# Shear resonator against a liquid: the Kanazawa-Gordon relation

**Lecturer:** Conventions first. Time dependence is $e^{j\omega t}$. A decaying resonance has the complex frequency $\tilde f=f+j\Gamma$, so its amplitude falls as $e^{-2\pi\Gamma t}$. The plate fills $-d<z<0$, the liquid fills $z>0$, and all motion is parallel to the face and uniform along it. The load impedance $Z_L$ is the shear stress that the plate exerts on the liquid, divided by the velocity of the face.

## Problem 1: the impedance of the liquid

*A Newtonian liquid of density $\rho$ and viscosity $\eta$ fills the half space and does not slip at the face. Find the decay length of the motion and $Z_L$.*

**Student:** A liquid has no shear stiffness. I expect a pure drag, so a real $Z_L$.

**Lecturer:** It has inertia as well. Write the momentum balance for the velocity $v(z)$:

$$j\omega\rho\,v=\eta\,\frac{d^2v}{dz^2}.$$

The solution that stays bounded is $v=v_0e^{-\kappa z}$ with

$$\kappa=\sqrt{\frac{j\omega\rho}{\eta}}=\frac{1+j}{\delta},\qquad \delta=\sqrt{\frac{2\eta}{\rho\omega}}.$$

The amplitude falls by a factor $e$ over the length $\delta$. The stress exerted on the liquid is $-\eta\,dv/dz$ at $z=0$, which is $\eta\kappa v_0$. Hence

$$Z_L=\eta\kappa=\sqrt{j\omega\rho\eta}=(1+j)\sqrt{\frac{\omega\rho\eta}{2}}.$$

**Student:** So drag and inertia enter equally.

**Lecturer:** Yes. The imaginary part can be written $\omega\rho\delta/2$. A rigid layer of mass $m$ per area has $Z_L=j\omega m$, so the reactive part is that of a liquid layer of thickness $\delta/2$ moving rigidly with the face.

Does the liquid stop when the face stops? The plot shows the velocity in the liquid, in units of a real $v_0$, when the face moves at full speed and a quarter period later, together with the amplitude $e^{-z/\delta}$. In the later profile the face is momentarily at rest, but the liquid near it is still moving forward, and in both profiles the motion fades within a few $\delta$.

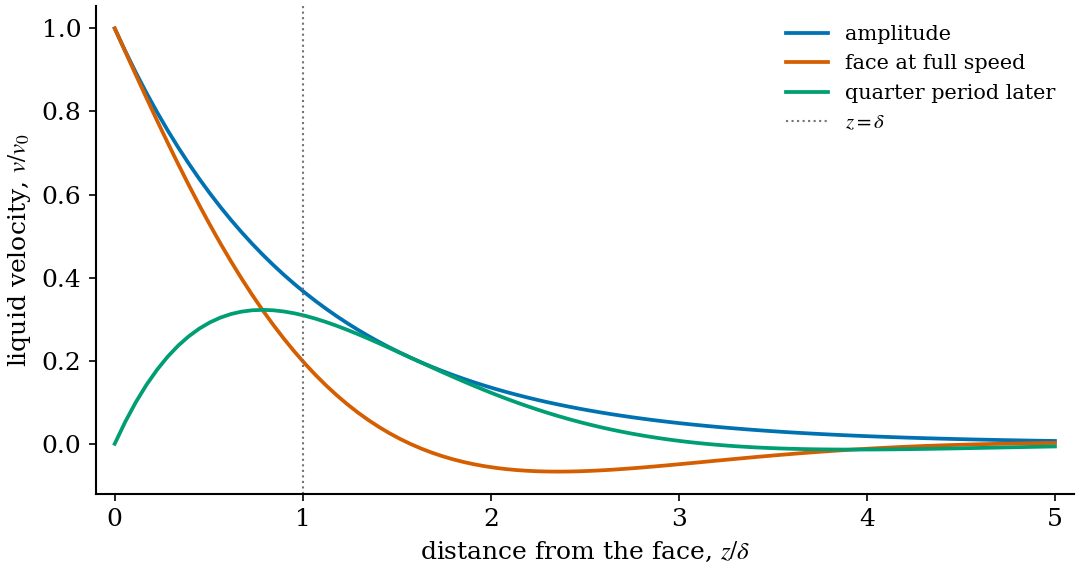

## Problem 2: the small-load approximation

*A lossless plate has density $\rho_q$, shear stiffness $\mu_q$ and impedance $Z_q=\sqrt{\rho_q\mu_q}$. Its back face is free and its front face carries $Z_L$. Electrodes are massless and piezoelectric stiffening is set to zero. Find the complex frequency shift to first order in $Z_L/Z_q$.*

**Lecturer:** The displacement $u=A\cos[k(z+d)]$ with $k=\omega\sqrt{\rho_q/\mu_q}$ has zero stress at the back face. At the front face the shear stress $\mu_q\,du/dz$ is continuous with that in the liquid, which equals $-Z_L\,j\omega u$:

$$-\mu_qkA\sin kd=-j\omega Z_LA\cos kd .$$

Since $\mu_qk/\omega=Z_q$, this is

$$\tan kd=\frac{jZ_L}{Z_q}.$$

Without load, $kd=n\pi$, so the resonances are $f_n=nf_1$ with

$$f_1=\frac{1}{2d}\sqrt{\frac{\mu_q}{\rho_q}}.$$

In general $kd=\pi\tilde f/f_1$. On the branch that starts at $n\pi$,

$$\tilde f-nf_1=\frac{f_1}{\pi}\arctan\frac{jZ_L}{Z_q}.$$

To first order the arctangent equals its argument. The unloaded plate has $\Gamma=0$, and therefore

$$\Delta f+j\,\Delta\Gamma=\frac{jf_1Z_L}{\pi Z_q}.$$

**Student:** You are cheating. $Z_L$ depends on $\omega$, and $\omega$ is now the unknown complex frequency.

**Lecturer:** The frequency changes by a relative amount of first order in $Z_L/Z_q$. Using the unloaded $\omega$ inside $Z_L$ therefore changes the right side at second order. We will compute that second-order term in Problem 4.

## Problem 3: the Kanazawa-Gordon relation

*Insert the liquid's impedance and separate real and imaginary parts.*

**Lecturer:** Put $\omega=2\pi nf_1$ into $Z_L$:

$$Z_L=(1+j)\sqrt{\pi nf_1\rho\eta}.$$

With $j(1+j)=-1+j$,

$$\Delta f+j\,\Delta\Gamma=(-1+j)\,\frac{f_1\sqrt{\pi nf_1\rho\eta}}{\pi\sqrt{\rho_q\mu_q}}.$$

The two parts give

$$\boxed{\Delta f=-\Delta\Gamma=-\sqrt n\,f_1^{3/2}\sqrt{\frac{\rho\eta}{\pi\rho_q\mu_q}}}$$

for one face in the liquid.

**Student:** The factor $\sqrt n$ says that an overtone shifts more. So at a fixed working frequency I should use a high overtone?

**Lecturer:** Your conclusion changes $f_1$ as well. At a fixed working frequency $f_n$ you must set $f_1=f_n/n$, and then

$$\sqrt n\,f_1^{3/2}=\frac{f_n^{3/2}}{n}.$$

For the same plate material and liquid, the shift in hertz falls as $1/n$. The plate is $n$ times thicker, while the liquid load at its face is the same.

## Problem 4: how large is the second-order term?

*Find the next correction to $\Delta f$ and $\Delta\Gamma$.*

**Lecturer:** Let $s=(\tilde f-f_n)/f_n$ and $\varepsilon=\sqrt{2\pi f_n\rho\eta}/Z_q$. The full condition of the plate model is

$$\pi ns=\arctan\left[\frac{-1+j}{\sqrt2}\,\varepsilon\sqrt{1+s}\right].$$

First order gives

$$s_1=\frac{(-1+j)\,\varepsilon}{\sqrt2\,\pi n}.$$

The arctangent has no quadratic term, and $\sqrt{1+s}=1+s/2+\dots$, so through second order

$$s=s_1+\frac{s_1^2}{2}=s_1-\frac{j\varepsilon^2}{2\pi^2n^2}.$$

**Student:** The correction is purely imaginary.

**Lecturer:** So $\Delta f$ has no second-order correction, while $\Delta\Gamma$ is lowered by the fraction $\varepsilon/(\sqrt2\,\pi n)$. This fraction equals $|\Delta f|/f_n$ from the boxed relation.

## Problem 5: which stiffness belongs to a tilted ZnO film?

*The c axis of a single-crystal ZnO film is tilted by $\theta$ from the film normal. Find a tilt for which the motion in the plane of these two directions contains a pure shear mode, and find its stiffness.*

**Student:** In a tilted crystal the "shear" motion may have a part along the normal. That part would push on the liquid, and your $Z_L$ leaves it out.

**Lecturer:** That is why we choose the tilt. Take components perpendicular to c and along c, so that the film normal is $\mathbf N=(\sin\theta,\cos\theta)$. For a displacement that varies along $\mathbf N$ alone, the traction on the face is $G\,d\mathbf u/dz$, with the Christoffel matrix

$$G=\begin{pmatrix}C_{11}\sin^2\theta+C_{44}\cos^2\theta&(C_{13}+C_{44})\sin\theta\cos\theta\\(C_{13}+C_{44})\sin\theta\cos\theta&C_{33}\cos^2\theta+C_{44}\sin^2\theta\end{pmatrix}.$$

The in-plane shear direction is $\mathbf M=(\cos\theta,-\sin\theta)$. Its coupling to the normal is

$$\mathbf M\cdot G\mathbf N=\sin\theta\cos\theta\left[(C_{11}-D)\sin^2\theta-(C_{33}-D)\cos^2\theta\right],$$

where $D=C_{13}+2C_{44}$. It vanishes at

$$\tan^2\theta=\frac{C_{33}-D}{C_{11}-D}.$$

At this tilt $\mathbf M$ is an eigenvector of $G$, and the scalar plate of Problem 2 applies with

$$\mu_q=\mathbf M\cdot G\mathbf M=C_{44}\cos^22\theta+\frac{C_{11}+C_{33}-2C_{13}}{4}\sin^22\theta .$$

The compiled values (Oses 2018) are $C_{11}$ = 207 GPa, $C_{33}$ = 209.5 GPa, $C_{13}$ = 106.1 GPa and $C_{44}$ = 44.8 GPa. They give a tilt of 47.9 degrees and $\mu_q$ = 51.0 GPa.

**Student:** And the density?

**Lecturer:** From the unit cell. Wurtzite has two formula units in the volume $\tfrac{\sqrt3}{2}a^2c$, so

$$\rho_q=\frac{2(m_{\rm Zn}+m_{\rm O})}{\tfrac{\sqrt3}{2}a^2c}.$$

With $a$ = 3.25 Å and $c$ = 5.207 Å (compiled values, arXiv:1206.3780) and atomic masses of 65.38 amu and 15.999 amu, $\rho_q$ = 5670 kg/m³. The impedance is $Z_q$ = 1.70 × 10⁷ kg/(m² s).

## Problem 6: the film in water

*The film of Problem 5 has its unloaded fundamental at 800 MHz. One face is put in water, modelled as a Newtonian liquid with an assumed density of 1000 kg/m³ and an assumed viscosity of 0.001 Pa s. Find the film thickness, the decay length and both shifts.*

**Lecturer:** Here $n=1$. The thickness is

$$d=\frac{1}{2f_1}\sqrt{\frac{\mu_q}{\rho_q}},$$

which is 1.87 µm. The decay length $\delta=\sqrt{\eta/(\pi\rho f_1)}$ is 19.9 nm. The boxed relation then gives

| Quantity | Model value |
|---|---|
| $\Delta f$ | −750 kHz |
| $\Delta\Gamma$ | 750 kHz |

**Student:** How large is the second-order term of Problem 4 here?

**Lecturer:** It lowers $\Delta\Gamma$ by 0.0938 % of its value and leaves $\Delta f$ unchanged.

**Student:** And if I read the frequency shift as an added rigid mass?

**Lecturer:** You would infer a layer of thickness $\delta/2$, here 9.97 nm of the model liquid. The damping tells the two apart: a rigid layer has imaginary $Z_L$ and gives $\Delta\Gamma=0$ to first order, whereas the liquid gives $\Delta\Gamma=-\Delta f$.